\section*{Plasma spreading in an SCR clamp: the assumption of a steady on-state density}

A plasma front that turns on a latching device has a constant speed if the on-state carrier density behind it is constant. In a clamp fed with constant total current, that density falls as the filament widens. This page derives the first correction to the speed that results, and evaluates it for a wide multi-finger silicon-controlled rectifier (SCR) clamp used against electrostatic discharge.

\subsection*{Model and notation}

The carrier density $n(x,t)$ obeys
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-\frac{n}{\tau}+\frac{n_{\mathrm{on}}}{\tau}\,H(n-n_c),
\label{eq:model}
\end{equation}
where $D$ is the diffusion coefficient, $\tau$ the lifetime, $n_c$ the latching threshold and $H$ the unit step. The on-region lies at $x<X(t)$, with $n(X,t)=n_c$ at the front. A positive speed $v=dX/dt$ means that the on-region grows. We use
\begin{equation}
\ell=\sqrt{D\tau},\qquad r=\frac{n_{\mathrm{on}}}{n_c}=\frac1a,\qquad c=v\sqrt{\frac{\tau}{D}},\qquad \xi=\frac{X}{\ell}.
\end{equation}
From here on, a dot means a derivative with respect to $t/\tau$, so that $c=\dot\xi$.

For constant $n_{\mathrm{on}}$ the speed is
\begin{equation}
v_0=\sqrt{\frac D\tau}\,\frac{1-2a}{\sqrt{a(1-a)}},
\qquad\text{or}\qquad
c_0(r)=\frac{r-2}{\sqrt{r-1}} .
\label{eq:v0}
\end{equation}
It vanishes at $n_{\mathrm{on}}=2n_c$. If $n_{\mathrm{on}}$ is proportional to the current density $J$, then $v_0$ grows as $J^{1/2}$ for $r\gg1$.

\subsection*{Where the assumption enters}

The usual derivation of \eqref{eq:v0} looks for a profile that depends on $x-vt$ alone. Such a profile has a fixed plateau, so it requires a constant $n_{\mathrm{on}}$. To let $n_{\mathrm{on}}$ vary, we write the solution as a sum over past generation.

Carriers generated a time $s\tau$ ago have decayed by $e^{-s}$ and spread as a Gaussian of variance $2Ds\tau$. Integrating that Gaussian over the source region $x'<X(t-s\tau)$ gives a complementary error function. At the front, $n=n_c$ then requires
\begin{equation}
1=\int_0^\infty e^{-s}\,r(t-s\tau)\;\frac12\,\mathrm{erfc}\!\left[\frac{\xi(t)-\xi(t-s\tau)}{2\sqrt s}\right]ds .
\label{eq:memory}
\end{equation}
Each contribution to $n$ decreases with $x$, so $n$ crosses $n_c$ once, and the assumed source region is consistent with the step in \eqref{eq:model}.

The assumption of constant density now appears in two places: $r$ comes out of the integral, and the displacement becomes $cs$. What remains is
\begin{equation}
\frac1r=F(c),\qquad F(c)=\int_0^\infty e^{-s}\,\frac12\,\mathrm{erfc}\!\left(\frac{c\sqrt s}{2}\right)ds=\frac12\left(1-\frac{c}{\sqrt{c^2+4}}\right).
\label{eq:F}
\end{equation}
Hence $c/\sqrt{c^2+4}=1-2/r$, and solving for $c$ returns \eqref{eq:v0}. The same step gives a relation needed below:
\begin{equation}
\sqrt{c_0^2+4}=\frac{r}{\sqrt{r-1}}\equiv q .
\label{eq:q}
\end{equation}

\subsection*{The first correction}

Let $r$ change slowly over one lifetime. To first order in its rate of change,
\begin{equation}
r(t-s\tau)=r-s\dot r,\qquad \xi(t)-\xi(t-s\tau)=cs-\tfrac12\dot c\,s^2 .
\end{equation}
Both changes matter: the older source was stronger or weaker, and the older front moved at another speed. Inserting them in \eqref{eq:memory} gives
\begin{equation}
1=rF(c)-\dot r\,G+r\dot c\,K,
\label{eq:balance}
\end{equation}
with the two integrals taken at $c=c_0$:
\begin{align}
G&=\int_0^\infty s\,e^{-s}\,\frac12\,\mathrm{erfc}\!\left(\frac{c_0\sqrt s}{2}\right)ds=\frac{3r-2}{r^3},\\
K&=\int_0^\infty \frac{s^{3/2}}{4\sqrt\pi}\,e^{-s(1+c_0^2/4)}\,ds=\frac{6}{q^5}.
\end{align}
For $G$, replace $e^{-s}$ in \eqref{eq:F} by $e^{-ps}$. The integral becomes $\frac{1}{2p}\left(1-c/\sqrt{c^2+4p}\right)$, and $G$ is minus its derivative with respect to $p$ at $p=1$. The integral $K$ is a gamma function.

Now set $c=c_0+c_1$. Since $F'(c_0)=-2/q^3$, the first-order terms of \eqref{eq:balance} give
\begin{equation}
c_1=-\frac{\dot r}{r}\,\frac{q^3G}{2}+\frac{3\dot c_0}{q^2},
\qquad
\dot c_0=\frac{r\,\dot r}{2(r-1)^{3/2}} .
\end{equation}
With \eqref{eq:q}, the two terms become
\begin{equation}
c_1=\frac{\dot r}{r}\,\frac{-(3r-2)+(3r-3)}{2(r-1)^{3/2}}
=-\frac{\dot r}{2r(r-1)^{3/2}} .
\label{eq:c1}
\end{equation}
The terms proportional to $r$ cancel. Leaving out the change of front speed within the memory integral would therefore give a wrong coefficient.

Equation \eqref{eq:c1} can be read as a delay. Because $dc_0/dr=r/[2(r-1)^{3/2}]$, it is equivalent to first order to
\begin{equation}
v(t)=v_0\bigl(r(t-a^2\tau)\bigr).
\label{eq:delay}
\end{equation}
The front moves at the speed that belonged to the density ratio a time $a^2\tau$ earlier. Near the halting point, where $a=1/2$, the delay is $\tau/4$. If the density is falling, the earlier ratio was larger and the front is faster than $v_0$ predicts.

\subsection*{Constant total current}

Take a filament that crosses all fingers of the clamp and occupies $-X<x<X$ along them. The current density is uniform inside the filament, and $n_{\mathrm{on}}$ follows it without delay. For $m$ fingers, each with conducting width $b$ perpendicular to $x$ and to the current flow,
\begin{equation}
I=2Xmb\,J .
\end{equation}
Let $J_h$ be the current density at which $n_{\mathrm{on}}=2n_c$. Then
\begin{equation}
X_h=\frac{I}{2mbJ_h},\qquad r=\frac{2X_h}{X},\qquad \frac{\dot r}{r}=-\frac{c}{\xi}.
\end{equation}
We treat each front separately, dropping the effect of the opposite edge. To first order, $c$ in the last relation may be replaced by $c_0$. With $z=X/X_h$ and $\xi_h=X_h/\ell$, \eqref{eq:c1} gives
\begin{equation}
\frac{v-v_0}{v_0}=\frac{1}{2\xi(r-1)^{3/2}}
=\frac{1}{2\xi_h}\,\frac{\sqrt z}{(2-z)^{3/2}} .
\label{eq:relative}
\end{equation}
The relative correction is positive and grows with $z$ up to $1/(2\xi_h)$ at the halt. The halting width itself does not change, because a front at rest has $\dot r=0$ and \eqref{eq:memory} again requires $r=2$.

\subsection*{Size in the clamp}

The model clamp carries 1 A through 4 fingers, each 200 µm long with a conducting width of 2 µm. The assumed transport parameters are $D=$ 15 cm$^2$/s and $\tau=$ 20 ns. The assumed halting current density is 10⁵ A/cm$^2$. These inputs give
\begin{itemize}
\item a diffusion length $\ell$ of 5.48 µm;
\item a halting half-width $X_h$ of 62.5 µm, which fits within half the finger length;
\item a ratio $\xi_h=X_h/\ell$ of 11.4.
\end{itemize}

The results below belong to this model clamp.

\begin{center}
\begin{tabular}{cccc}
\hline
$X/X_h$ & $r$ & $v_0$ (m/s) & $(v-v_0)/v_0$ (\%)\\
\hline
$1/2$ & 4 & 316 & 1.69\\
$7/10$ & 2.86 & 172 & 2.47\\
$9/10$ & 2.22 & 55.0 & 3.60\\
\hline
\end{tabular}
\end{center}

At the halt the relative correction tends to 4.38\,\%, while the speed itself tends to zero.

The effect on timing follows by integrating $1/v$ to first order. Between density ratios $r_1$ and $r_2<r_1$, the front arrives earlier than the uncorrected law predicts by
\begin{equation}
\Delta t=\tau\int_{r_2}^{r_1}\frac{dr}{2r(r-1)(r-2)}
=\frac\tau4\ln\frac{r_1(r_1-2)(r_2-1)^2}{(r_1-1)^2\,r_2(r_2-2)} .
\label{eq:time}
\end{equation}
For fixed end ratios, this gain depends on neither $D$ nor the current. The uncorrected travel time is
\begin{equation}
t_0=2\tau\xi_h\int_{r_2}^{r_1}\frac{\sqrt{r-1}}{r^2(r-2)}\,dr .
\end{equation}
From $X=X_h/2$ to $X=9X_h/10$, $t_0$ is 177 ns and $\Delta t$ is 4.95 ns, a reduction of 2.80\,\%. This estimate takes the slow-spreading history to extend back before the starting point through the lifetimes weighted by \eqref{eq:memory}.

\subsection*{Check near the halt}

Close to the halting width, \eqref{eq:memory} can be solved without assuming slow change. Put $\xi=\xi_h+\epsilon e^{\sigma t/\tau}$ and keep terms linear in $\epsilon$. The density ratio changes by $-2\epsilon e^{\sigma t/\tau}/\xi_h$, and the condition becomes
\begin{equation}
1-\frac{1}{\sqrt{1+\sigma}}=-\frac{1}{\xi_h(1+\sigma)} .
\end{equation}
This is a quadratic equation for $\sqrt{1+\sigma}$. For $\xi_h>4$, its slower decaying solution is
\begin{equation}
\sigma=\left[\frac{1+\sqrt{1-4/\xi_h}}{2}\right]^2-1
=-\frac{2}{\xi_h}\left(1+\frac{1}{2\xi_h}+\dots\right).
\label{eq:sigma}
\end{equation}
The leading term is the uncorrected rate, and the next one reproduces the limit of \eqref{eq:relative} at $z=1$.

For the model clamp, the time constant of the final approach is 114 ns from the uncorrected law, 109 ns with the first correction, and 108 ns from the closed form in \eqref{eq:sigma}. The first correction leaves less than a quarter of the original error in the decay rate.

The first correction stays close to the closed form for wide filaments and falls increasingly below it as $\xi_h$ decreases. The curves show the decay rate $|\sigma|$ near the halt, divided by its uncorrected value $2/\xi_h$; this ratio depends on $\xi_h$ alone. The vertical line marks the model clamp at $\xi_h=$ 11.4.

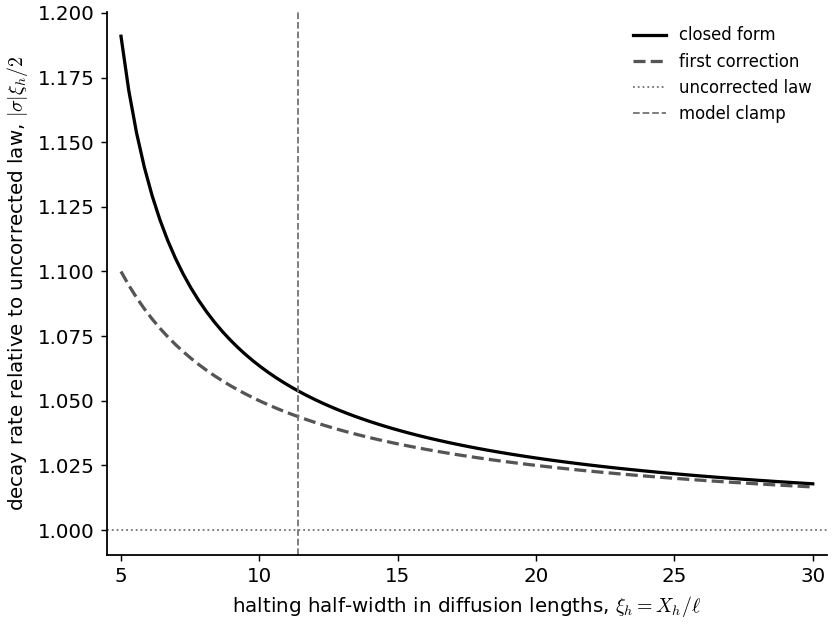

The opposite edge can be checked at the halt too. A stationary filament has $n(X)=\frac12n_{\mathrm{on}}(1-e^{-2X/\ell})$, so dropping that edge changes the density at the front by a fraction $e^{-2\xi_h}$, here 1.2 × 10⁻¹⁰.

\subsection*{What to use}

For a filament under constant total current, use \eqref{eq:v0} with the instantaneous ratio $r=2X_h/X$, then multiply by one plus the correction in \eqref{eq:relative}. The premises are a slowly changing density ratio, well-separated planar fronts, uniform current density in the filament, and an on-state density proportional to that current density. Under these premises, carrier memory speeds up the spreading and leaves the final width at $X_h$.